\section*{Kepler, revival and super-revival times of Rydberg wave packets}

\subsection*{1. Statement}

A radial wave packet built from neighbouring Rydberg levels evolves on three time scales, which are fixed by the first three derivatives of the level energy with respect to the principal quantum number. Atomic units are used: energies are in hartrees $E_{\mathrm h}$, lengths in Bohr radii and times in units of $\hbar/E_{\mathrm h}$. Times are counted from the preparation of the packet, so $t\ge0$.

\paragraph{Premises.}
\begin{enumerate}
\item One electron is bound to a fixed core of charge $Z>0$. Its Hamiltonian $H$ does not depend on time. Spin, external fields and radiative decay are left out.
\item The orthonormal eigenstates $|n\rangle$ of one series, with fixed angular quantum numbers $l$ and $m_l$, have the energies
\begin{equation}\label{eq:spectrum}
E_n=-\frac{Z^2}{2(n-\delta_l)^2},
\end{equation}
where the quantum defect $\delta_l$ is independent of $n$. The Coulomb spectrum is the case $\delta_l=0$.
\item The initial state is a finite superposition about a central integer $\bar n$,
\begin{equation}\label{eq:initial}
\psi(0)=\sum_{k=-K}^{K}c_k\,|\bar n+k\rangle,\qquad \sum_k|c_k|^2=1,
\end{equation}
with $\bar n-K>l$ and $K<\nu$, where $\nu=\bar n-\delta_l$ is the effective quantum number. At least three consecutive amplitudes $c_k$ are nonzero.
\end{enumerate}
All components share one spherical harmonic, so the time dependence lies in the radial function; this is what is meant by a radial packet. The weights are written $w_k=|c_k|^2$, and $\langle f\rangle=\sum_k w_kf(k)$ is the mean of a function of $k$. After removal of the global phase factor $e^{-iE_{\bar n}t}$, the solution of the Schr\"odinger equation is
\begin{equation}\label{eq:state}
\psi(t)=\sum_k c_k\,e^{-i\Phi_k(t)}\,|\bar n+k\rangle,\qquad
\Phi_k(t)=(E_{\bar n+k}-E_{\bar n})\,t .
\end{equation}

\paragraph{A. The three times.}
The expansion of the phases in powers of $k$ begins
\begin{equation}\label{eq:phase}
\Phi_k(t)=2\pi\left(\frac{k\,t}{T_{\mathrm{cl}}}-\frac{k^2t}{T_{\mathrm{rev}}}+\frac{k^3t}{T_{\mathrm{sr}}}-\cdots\right),
\end{equation}
with the Kepler, revival and super-revival times
\begin{align}
T_{\mathrm{cl}}&=\frac{2\pi\nu^3}{Z^2},\label{eq:tcl}\\
T_{\mathrm{rev}}&=\frac{2\nu}{3}\,T_{\mathrm{cl}}=\frac{4\pi\nu^4}{3Z^2},\label{eq:trev}\\
T_{\mathrm{sr}}&=\frac{3\nu}{4}\,T_{\mathrm{rev}}=\frac{\pi\nu^5}{Z^2}.\label{eq:tsr}
\end{align}
For the Coulomb spectrum $\nu=\bar n$; a constant quantum defect replaces $\bar n$ by $\bar n-\delta_l$.

For $m=1,2,3$, let $\psi_m(t)$ denote the state \eqref{eq:state} with the first $m$ terms of \eqref{eq:phase} retained. A \emph{copy} of the packet is any state $\psi_1(t')$, multiplied by an arbitrary global phase factor. The packet is called \emph{re-formed} when its state is a single copy.

\paragraph{B. Range of validity.}
Let $K$ and the amplitudes be fixed while $\nu$ grows. Then $\psi_1$, $\psi_2$ and $\psi_3$ differ in norm from $\psi$ by terms of order $1/\nu$, for times up to any fixed multiple of $T_{\mathrm{cl}}$, $T_{\mathrm{rev}}$ and $T_{\mathrm{sr}}$ respectively. At finite $\nu$ the differences obey the bound \eqref{eq:bound} below.

\paragraph{C. Kepler motion.}
The state $\psi_1(t)$ is periodic with least period $T_{\mathrm{cl}}$. This is the period of a classical Kepler orbit of energy $E_{\bar n}$.

\paragraph{D. Revivals.}
The state $\psi_2(t)$ is a single copy if and only if $t$ is a multiple of $T_{\mathrm{rev}}/2$. The first re-formed packet therefore appears at
\begin{equation}\label{eq:first}
t_1=\frac{T_{\mathrm{rev}}}{2}=\frac{\nu}{3}\,T_{\mathrm{cl}},\qquad
\psi_2(t_1)=\psi_1\!\left(t_1+\tfrac12T_{\mathrm{cl}}\right),
\end{equation}
half a period out of step with the Kepler motion. At $T_{\mathrm{rev}}$ it is in step again. At $t=(p/q)T_{\mathrm{rev}}$, with coprime positive integers $p$ and $q$, the state $\psi_2$ is a sum of $q$ copies for odd $q$ and of $q/2$ copies for even $q$.

\paragraph{E. Super-revivals.}
The cubic phase factor equals unity at $T_{\mathrm{sr}}$ and reduces to a time shift of the Kepler motion at every multiple of $T_{\mathrm{sr}}/6$. For a fixed integer $j\ge1$, let $s$ be an integer nearest to $j\nu/4$. At the time $t_s=sT_{\mathrm{rev}}/2$, which lies within $T_{\mathrm{rev}}/4$ of $jT_{\mathrm{sr}}/6$, the state $\psi$ is a single copy up to an error of order $1/\nu$ in norm. These re-formations are the super-revivals, and $j=6$ gives the one at $T_{\mathrm{sr}}$.

\subsection*{2. Proof of A: expansion of the spectrum}

Treat $n$ in \eqref{eq:spectrum} as a continuous variable. Since $\delta_l$ is constant, differentiation with respect to $n$ is the same as differentiation with respect to $n-\delta_l$. At $n=\bar n$ the first three derivatives are
\begin{equation}\label{eq:derivs}
E'=\frac{Z^2}{\nu^3},\qquad E''=-\frac{3Z^2}{\nu^4},\qquad E'''=\frac{12Z^2}{\nu^5}.
\end{equation}
Taylor's formula gives
\begin{equation}
E_{\bar n+k}-E_{\bar n}=E'k+\tfrac12E''k^2+\tfrac16E'''k^3+\cdots .
\end{equation}
By convention each time is positive and equals $2\pi$ divided by the modulus of the corresponding Taylor coefficient, with the factorial included:
\begin{equation}\label{eq:defs}
T_{\mathrm{cl}}=\frac{2\pi}{|E'|},\qquad
T_{\mathrm{rev}}=\frac{2\pi}{|E''|/2},\qquad
T_{\mathrm{sr}}=\frac{2\pi}{|E'''|/6}.
\end{equation}
The three moduli are $Z^2/\nu^3$, $3Z^2/(2\nu^4)$ and $2Z^2/\nu^5$. Inserting them gives $2\pi\nu^3/Z^2$, $4\pi\nu^4/(3Z^2)$ and $\pi\nu^5/Z^2$, whose successive ratios are $2\nu/3$ and $3\nu/4$. This proves \eqref{eq:tcl}--\eqref{eq:tsr}. The minus sign in \eqref{eq:phase} is the sign of $E''$.

The defect has entered through $\nu$ alone. The offset $k$ is a difference of principal quantum numbers and remains an integer for every $\delta_l$. The revival arguments below use this property of $k$ and do not require $\nu$ to be an integer.

\subsection*{3. Proof of B: remainders and error bound}

The remainders of the expansion can be written in closed form. Put $x=k/\nu$, so that $|x|<1$ by the third premise. From \eqref{eq:spectrum} and $Z^2/\nu^2=2\pi\nu/T_{\mathrm{cl}}$,
\begin{equation}\label{eq:g}
\Phi_k(t)=2\pi\nu\,\frac{t}{T_{\mathrm{cl}}}\,g(x),\qquad
g(x)=\frac12\left[1-\frac{1}{(1+x)^2}\right]=\frac{x(2+x)}{2(1+x)^2}.
\end{equation}
The binomial series gives $g=x-\frac32x^2+2x^3-\cdots$, and these three terms reproduce the three terms of \eqref{eq:phase}. Subtracting them one at a time over the common denominator $2(1+x)^2$ leaves
\begin{align}
R_1(x)&=g(x)-x=-\frac{x^2(3+2x)}{2(1+x)^2},\label{eq:r1}\\
R_2(x)&=R_1(x)+\tfrac32x^2=\frac{x^3(4+3x)}{2(1+x)^2},\label{eq:r2}\\
R_3(x)&=R_2(x)-2x^3=-\frac{x^4(5+4x)}{2(1+x)^2}.\label{eq:r3}
\end{align}

Consider two states with the same weights $w_k$ whose components differ in phase by $\theta_k$. By orthonormality, and because $|1-e^{-i\theta}|=2|\sin(\theta/2)|\le|\theta|$, their distance $D$ in norm satisfies
\begin{equation}\label{eq:lemma}
D^2=\sum_kw_k\,|1-e^{-i\theta_k}|^2\le\langle\theta_k^2\rangle .
\end{equation}
For the pair $\psi$ and $\psi_m$ the phase difference is $\theta_k=2\pi\nu(t/T_{\mathrm{cl}})R_m(k/\nu)$. Hence
\begin{equation}\label{eq:bound}
\|\psi(t)-\psi_m(t)\|\le\varepsilon_m(t)
=2\pi\nu\,\frac{t}{T_{\mathrm{cl}}}\,\big\langle R_m(k/\nu)^2\big\rangle^{1/2}.
\end{equation}
For small $x$ the remainders are $-\frac32x^2$, $2x^3$ and $-\frac52x^4$, each multiplied by $1+O(x)$. With $T_{\mathrm{rev}}=\frac23\nu T_{\mathrm{cl}}$ and $T_{\mathrm{sr}}=\frac12\nu^2T_{\mathrm{cl}}$ it follows, up to factors $1+O(K/\nu)$, that
\begin{equation}\label{eq:asym}
\begin{aligned}
\varepsilon_1&\simeq\frac{3\pi\langle k^4\rangle^{1/2}}{\nu}\,\frac{t}{T_{\mathrm{cl}}},\\
\varepsilon_2&\simeq\frac{8\pi\langle k^6\rangle^{1/2}}{3\nu}\,\frac{t}{T_{\mathrm{rev}}},\\
\varepsilon_3&\simeq\frac{5\pi\langle k^8\rangle^{1/2}}{2\nu}\,\frac{t}{T_{\mathrm{sr}}}.
\end{aligned}
\end{equation}
Each is of order $1/\nu$ on its own time scale, which proves B. Since $\langle k^{2m+2}\rangle^{1/2}\le K^{m+1}$, the condition $K^{m+1}\ll\nu$ suffices for $\psi_m$ to represent $\psi$ on that scale.

A bound on the distance also bounds the overlap. Unit vectors $\phi$ and $\chi$ satisfy $\mathrm{Re}\,\langle\phi|\chi\rangle=1-\frac12\|\phi-\chi\|^2$, and therefore
\begin{equation}\label{eq:overlapbound}
|\langle\phi|\chi\rangle|^2\ge\left(1-\tfrac12\varepsilon^2\right)^2
\quad\text{if}\quad\|\phi-\chi\|\le\varepsilon\le\sqrt2 .
\end{equation}

\subsection*{4. Proof of C: the Kepler period}

With the linear term alone,
\begin{equation}\label{eq:psi1}
\psi_1(t)=\sum_kc_k\,e^{-2\pi ikt/T_{\mathrm{cl}}}\,|\bar n+k\rangle .
\end{equation}
Every $k$ is an integer, so $\psi_1(t+T_{\mathrm{cl}})=\psi_1(t)$, and the radial probability density has the same period. No shorter period exists, even up to a global phase: two consecutive components acquire the relative factor $e^{-2\pi it/T_{\mathrm{cl}}}$, which first returns to unity at $T_{\mathrm{cl}}$. The overlap of two copies depends on their time difference through
\begin{equation}\label{eq:a1}
\langle\psi_1(t')|\psi_1(t)\rangle=A_1(t-t'),\qquad
A_1(t)=\sum_kw_k\,e^{-2\pi ikt/T_{\mathrm{cl}}}.
\end{equation}

Now take a classical electron in the potential $-Z/r$, with energy $E_{\bar n}=-Z^2/(2\nu^2)$ and angular momentum $L$ in the range $0<L<\nu$. Energy conservation gives its radial momentum $p_r=dr/dt$:
\begin{equation}
p_r^2=2E_{\bar n}+\frac{2Z}{r}-\frac{L^2}{r^2}
=\frac{Z^2}{\nu^2r^2}\left[a^2\xi^2-(r-a)^2\right].
\end{equation}
Here $a=\nu^2/Z$ is the semi-major axis and $\xi=(1-L^2/\nu^2)^{1/2}$ the eccentricity. The turning points are $a(1\mp\xi)$. On the outward leg substitute $r=a(1-\xi\cos\vartheta)$ with $0\le\vartheta\le\pi$. Then $dr=a\xi\sin\vartheta\,d\vartheta$ and $p_r=Za\xi\sin\vartheta/(\nu r)$, so that $dt=dr/p_r=(\nu r/Z)\,d\vartheta$. The inward leg takes the same time, and the period is
\begin{equation}\label{eq:kepler}
\frac{2\nu a}{Z}\int_0^\pi(1-\xi\cos\vartheta)\,d\vartheta
=\frac{2\pi\nu a}{Z}=\frac{2\pi\nu^3}{Z^2}.
\end{equation}
It is independent of $L$ and equal to $T_{\mathrm{cl}}$, which proves C.

\subsection*{5. Proof of D: revivals}

With the quadratic term included,
\begin{equation}\label{eq:psi2}
\psi_2(t)=\sum_kc_k\,e^{-2\pi ikt/T_{\mathrm{cl}}}\,e^{2\pi ik^2t/T_{\mathrm{rev}}}\,|\bar n+k\rangle .
\end{equation}
The second factor at first draws the state away from the Kepler motion. Expanding the cosine in the double sum for the squared overlap gives
\begin{equation}\label{eq:dephase}
\begin{aligned}
|\langle\psi_1(t)|\psi_2(t)\rangle|^2
&=\sum_{k,k'}w_kw_{k'}\cos\frac{2\pi(k^2-k'^2)t}{T_{\mathrm{rev}}}\\
&=1-\left(\frac{2\pi t}{T_{\mathrm{rev}}}\right)^2\left(\langle k^4\rangle-\langle k^2\rangle^2\right)+O(t^4).
\end{aligned}
\end{equation}
The variance of $k^2$ is positive, because three consecutive integers cannot have the same square. The overlap therefore falls initially.

\paragraph{Times of re-formation.}
Comparison of \eqref{eq:psi2} with \eqref{eq:psi1} shows that $\psi_2(t)$ is a copy if and only if real numbers $\alpha$ and $\beta$ exist such that
\begin{equation}\label{eq:linear}
\frac{k^2t}{T_{\mathrm{rev}}}\equiv\alpha+\beta k\pmod 1
\end{equation}
for every occupied $k$. The constant $\alpha$ is a global phase, and $\beta$ is a shift of the time argument by $-\beta T_{\mathrm{cl}}$. Take the second difference of \eqref{eq:linear} over three consecutive occupied values of $k$. The right side gives zero, while $(k+1)^2-2k^2+(k-1)^2=2$. Thus $2t/T_{\mathrm{rev}}$ must be an integer.

Conversely, let $t=t_s=sT_{\mathrm{rev}}/2$ with integer $s$. The integers $k^2$ and $k$ have the same parity, so the quadratic factor is $e^{i\pi sk^2}=e^{-i\pi sk}$. It combines with the linear factor to give
\begin{equation}\label{eq:half}
\psi_2(t_s)=\psi_1\!\left(t_s+\tfrac12sT_{\mathrm{cl}}\right).
\end{equation}
The case $s=1$ is \eqref{eq:first}. The case $s=2$ gives $\psi_2(T_{\mathrm{rev}})=\psi_1(T_{\mathrm{rev}})$, by the periodicity of $\psi_1$.

The same conclusion holds for $\psi$ as $\nu\to\infty$. At a fixed value of $t/T_{\mathrm{rev}}$ strictly between $0$ and $\frac12$, the state $\psi_2$ lies at a nonzero distance from the closed set of copies. That distance does not depend on $\nu$, since the linear factor can be absorbed into the time argument of the copy. By \eqref{eq:asym} the distance between $\psi$ and $\psi_2$ tends to zero. Hence $\psi$ stays away from all copies at such times and approaches one at $T_{\mathrm{rev}}/2$.

\paragraph{Return to the initial state.}
The copy in \eqref{eq:first} has the time argument $(\nu/3+\frac12)T_{\mathrm{cl}}$. It coincides with $\psi(0)$ when $\nu/3+\frac12$ is an integer, and otherwise it is at a different stage of the Kepler motion. Let $t_*$ be a half-odd-integer multiple of $T_{\mathrm{cl}}$ nearest to $t_1$, so that $|t_*-t_1|\le T_{\mathrm{cl}}/2$. At $t_*$ the linear factor is $(-1)^k$, and it cancels the factor $(-1)^k$ which the quadratic term has built up by $t_1$. The phase left over has modulus $2\pi k^2|t_*-t_1|/T_{\mathrm{rev}}$, and \eqref{eq:lemma} gives
\begin{equation}\label{eq:return}
\|\psi_2(t_*)-\psi(0)\|\le\frac{3\pi}{2\nu}\,\langle k^4\rangle^{1/2}.
\end{equation}
For large $\nu$ the returns to the initial state thus occur at integer multiples of $T_{\mathrm{cl}}$ at the start of the motion and at half-odd-integer multiples near $T_{\mathrm{rev}}/2$.

\paragraph{Fractional revivals.}
At $t=(p/q)T_{\mathrm{rev}}$ the quadratic factor has period $q$ in $k$. It therefore has the finite Fourier expansion
\begin{equation}\label{eq:gauss}
e^{2\pi ipk^2/q}=\sum_{h=0}^{q-1}b_h\,e^{-2\pi ihk/q},\qquad
b_h=\frac1q\sum_{k=0}^{q-1}e^{2\pi i(pk^2+hk)/q}.
\end{equation}
Each term is linear in $k$ in the exponent, so substitution in \eqref{eq:psi2} yields a sum of copies:
\begin{equation}\label{eq:fractional}
\psi_2(t)=\sum_{h=0}^{q-1}b_h\,\psi_1\!\left(t+\frac hq\,T_{\mathrm{cl}}\right).
\end{equation}
To count them, write $|b_h|^2$ as a double sum over $k$ and $k'$ and put $k=k'+d$ modulo $q$:
\begin{equation}
|b_h|^2=\frac1{q^2}\sum_{d=0}^{q-1}e^{2\pi i(pd^2+hd)/q}\sum_{k'=0}^{q-1}e^{4\pi ipdk'/q}.
\end{equation}
The inner geometric sum equals $q$ when $q$ divides $2pd$ and vanishes otherwise. As $p$ and $q$ are coprime, the surviving terms are $d=0$ and, for even $q$, also $d=q/2$. Therefore
\begin{equation}\label{eq:weights}
|b_h|^2=
\begin{cases}
1/q, & q\ \text{odd},\\[2pt]
\left[1+(-1)^{h+pq/2}\right]/q, & q\ \text{even}.
\end{cases}
\end{equation}
For odd $q$ there are $q$ copies, spaced by $T_{\mathrm{cl}}/q$. For even $q$ every second coefficient vanishes, and $q/2$ copies remain, spaced by $2T_{\mathrm{cl}}/q$. This completes the proof of D. In particular, $p=1$ and $q=4$ give two copies half a period apart:
\begin{equation}\label{eq:quarter}
\psi_2(t)=\frac{1+i}{2}\,\psi_1(t)+\frac{1-i}{2}\,\psi_1\!\left(t+\tfrac12T_{\mathrm{cl}}\right),\qquad t=\tfrac14T_{\mathrm{rev}}.
\end{equation}

\subsection*{6. Proof of E: super-revivals}

The cubic factor $e^{-2\pi ik^3t/T_{\mathrm{sr}}}$ equals unity at $t=T_{\mathrm{sr}}$, since $k^3$ is an integer. Moreover $k^3-k=(k-1)k(k+1)$ is a product of three consecutive integers and is divisible by $6$. At $t=jT_{\mathrm{sr}}/6$ the factor is therefore $e^{-2\pi ijk/6}$, which shifts the time argument of $\psi_1$ by $jT_{\mathrm{cl}}/6$.

A single copy results when the quadratic factor is linear in $k$ at the same time. The two intervals involved have the ratio
\begin{equation}
\frac{T_{\mathrm{sr}}/6}{T_{\mathrm{rev}}/2}=\frac{\nu}{4},
\end{equation}
which need not be an integer. We therefore choose one of the times $t_s$, where the quadratic condition is met, and bound what remains of the cubic phase. At these times
\begin{equation}
\frac{t_s}{T_{\mathrm{cl}}}=\frac{s\nu}{3},\qquad
\frac{t_s}{T_{\mathrm{rev}}}=\frac s2,\qquad
\frac{t_s}{T_{\mathrm{sr}}}=\frac{2s}{3\nu}.
\end{equation}
Write $k^2=k+(k^2-k)$ and $k^3=k+(k^3-k)$, and add and subtract $j(k^3-k)/6$. The three terms in the bracket of \eqref{eq:phase} become
\begin{equation}\label{eq:split}
\frac{k\,\tau_s}{T_{\mathrm{cl}}}-s\,\frac{k^2-k}{2}+j\,\frac{k^3-k}{6}
+\frac{2}{3\nu}\left(s-\frac{j\nu}{4}\right)(k^3-k),
\end{equation}
where the terms linear in $k$ have been collected in
\begin{equation}\label{eq:tau}
\tau_s=s\left(\frac{\nu}{3}-\frac12+\frac{2}{3\nu}\right)T_{\mathrm{cl}}.
\end{equation}
The first term of \eqref{eq:split} produces the copy $\psi_1(\tau_s)$. The second and third are integers and leave the state unchanged. Apply \eqref{eq:lemma} to the fourth, and add the distance \eqref{eq:bound} between $\psi$ and $\psi_3$ by the triangle inequality. For every integer $j$ this gives
\begin{equation}\label{eq:eta}
\|\psi(t_s)-\psi_1(\tau_s)\|\le\eta_{s,j}
=\varepsilon_3(t_s)+\frac{4\pi}{3\nu}\left|s-\frac{j\nu}{4}\right|\big\langle(k^3-k)^2\big\rangle^{1/2}.
\end{equation}

With $j=0$ the bound grows in proportion to $s$ and describes the first revivals. With fixed $j\ge1$ and $s$ nearest to $j\nu/4$, one has $|s-j\nu/4|\le\frac12$, which is the same as $|t_s-jT_{\mathrm{sr}}/6|\le T_{\mathrm{rev}}/4$. The second term of \eqref{eq:eta} is then at most $2\pi\langle(k^3-k)^2\rangle^{1/2}/(3\nu)$. The first is of order $1/\nu$ by \eqref{eq:asym}, because $t_s/T_{\mathrm{sr}}$ tends to $j/6$. This proves E.

If $\nu$ is a multiple of $4$, both $T_{\mathrm{sr}}/T_{\mathrm{rev}}=3\nu/4$ and $T_{\mathrm{sr}}/T_{\mathrm{cl}}=\nu^2/2$ are integers. All three phase factors then equal unity together, and $\psi_3(T_{\mathrm{sr}})=\psi(0)$.

\subsection*{7. Numerical illustration: a model of a Rb $nP$ radial packet}

Take $l=1$, $Z=1$ and $\bar n=45$, with an assumed constant quantum defect $\delta_1=2.6$. Assume Gaussian weights $w_k\propto\exp[-k^2/(2\sigma^2)]$, normalised to unity, with an assumed width $\sigma=1$ and an assumed cut-off $K=4$. All the numbers that follow belong to this model.

The effective quantum number is $\nu=42.4$, and the Kepler orbit has a semi-major axis of 95.1 nm. With the time unit $\hbar/E_{\mathrm h}$ equal to 0.02419 fs, equations \eqref{eq:tcl}--\eqref{eq:first} give the following times. The last column shows the Coulomb spectrum at the same $\bar n$.

\begin{center}
\begin{tabular}{lcc}
\hline
Time & $\delta_1=2.6$ & $\delta_1=0$\\
\hline
$T_{\mathrm{cl}}$ (ps) & 11.58 & 13.85\\
$T_{\mathrm{rev}}/2$ (ps) & 163.7 & 207.7\\
$T_{\mathrm{rev}}$ (ps) & 327.5 & 415.5\\
$T_{\mathrm{sr}}/6$ (ns) & 1.736 & 2.337\\
$T_{\mathrm{sr}}$ (ns) & 10.41 & 14.02\\
\hline
\end{tabular}
\end{center}

The defect multiplies the three times by the third, fourth and fifth powers of $\nu/\bar n$. To follow the packet, we evaluate its squared overlap with a copy,
\begin{equation}\label{eq:fidelity}
F(t,t')=|\langle\psi_1(t')|\psi(t)\rangle|^2
=\Big|\sum_kw_k\,e^{-i\Phi_k(t)+2\pi ikt'/T_{\mathrm{cl}}}\Big|^2,
\end{equation}
using the unexpanded phases \eqref{eq:g}. The survival probability is $P(t)=F(t,0)$.

After one Kepler period, $P(T_{\mathrm{cl}})=0.913$. Two copies half a period apart have the overlap $A_1(T_{\mathrm{cl}}/2)=0.0144$. At $T_{\mathrm{rev}}/4$ the squared overlaps with the two copies in \eqref{eq:quarter} are 0.485 and 0.483, both close to the value $\frac12$ given by \eqref{eq:weights}.

The passage from the dephasing \eqref{eq:dephase} to the re-formation \eqref{eq:first} is shown in the figure, which plots $F(t,t')$ for the copy in step with the Kepler motion, $t'=t$, and for the shifted copy, $t'=t+\frac12T_{\mathrm{cl}}$, together with the same overlaps for $\psi_2$, at $\nu=42.4$ and $\sigma=1$. The packet leaves the first copy, is shared about equally between the two at $T_{\mathrm{rev}}/4$, and gathers in the second near $T_{\mathrm{rev}}/2$. There $\psi_2$ reaches unity, while the cubic and higher terms of the phase keep $\psi$ somewhat below it.

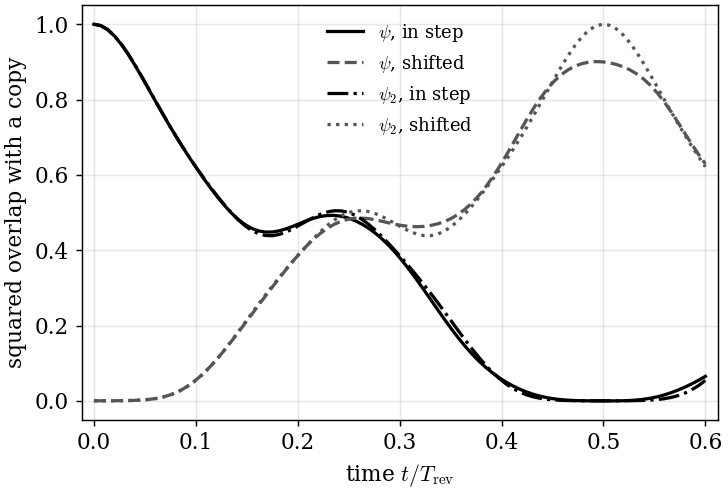

The first re-formation comes after 14.13 Kepler periods. The squared overlap with the shifted copy of \eqref{eq:first} is then 0.900. Equation \eqref{eq:bound} gives $\varepsilon_2(t_1)=0.385$, for which \eqref{eq:overlapbound} guarantees at least 0.857. The survival probability at this instant is 0.0006, the copy being 0.633 of a period past its last return. The return predicted by \eqref{eq:return} is at $t_*=14.5\,T_{\mathrm{cl}}$. The maximum of $P$ in that neighbourhood lies at $14.46\,T_{\mathrm{cl}}$ and has the height 0.947.

At later multiples of $T_{\mathrm{rev}}/2$, the squared overlap with the copy specified by \eqref{eq:tau} first falls and then recovers:

\begin{center}
\begin{tabular}{ccc}
\hline
$s$ & $t_s$ (ns) & $F(t_s,\tau_s)$\\
\hline
1 & 0.164 & 0.933\\
3 & 0.491 & 0.747\\
5 & 0.819 & 0.611\\
7 & 1.146 & 0.689\\
9 & 1.474 & 0.896\\
11 & 1.801 & 0.946\\
13 & 2.129 & 0.783\\
\hline
\end{tabular}
\end{center}

Since $\nu/4=10.6$, the first super-revival, $j=1$, falls at $s=11$. There \eqref{eq:eta} gives $\eta_{11,1}=0.455$, which guarantees a squared overlap of at least 0.804. The model packet reaches 0.946 at 1.80 ns, after 155.5 Kepler periods.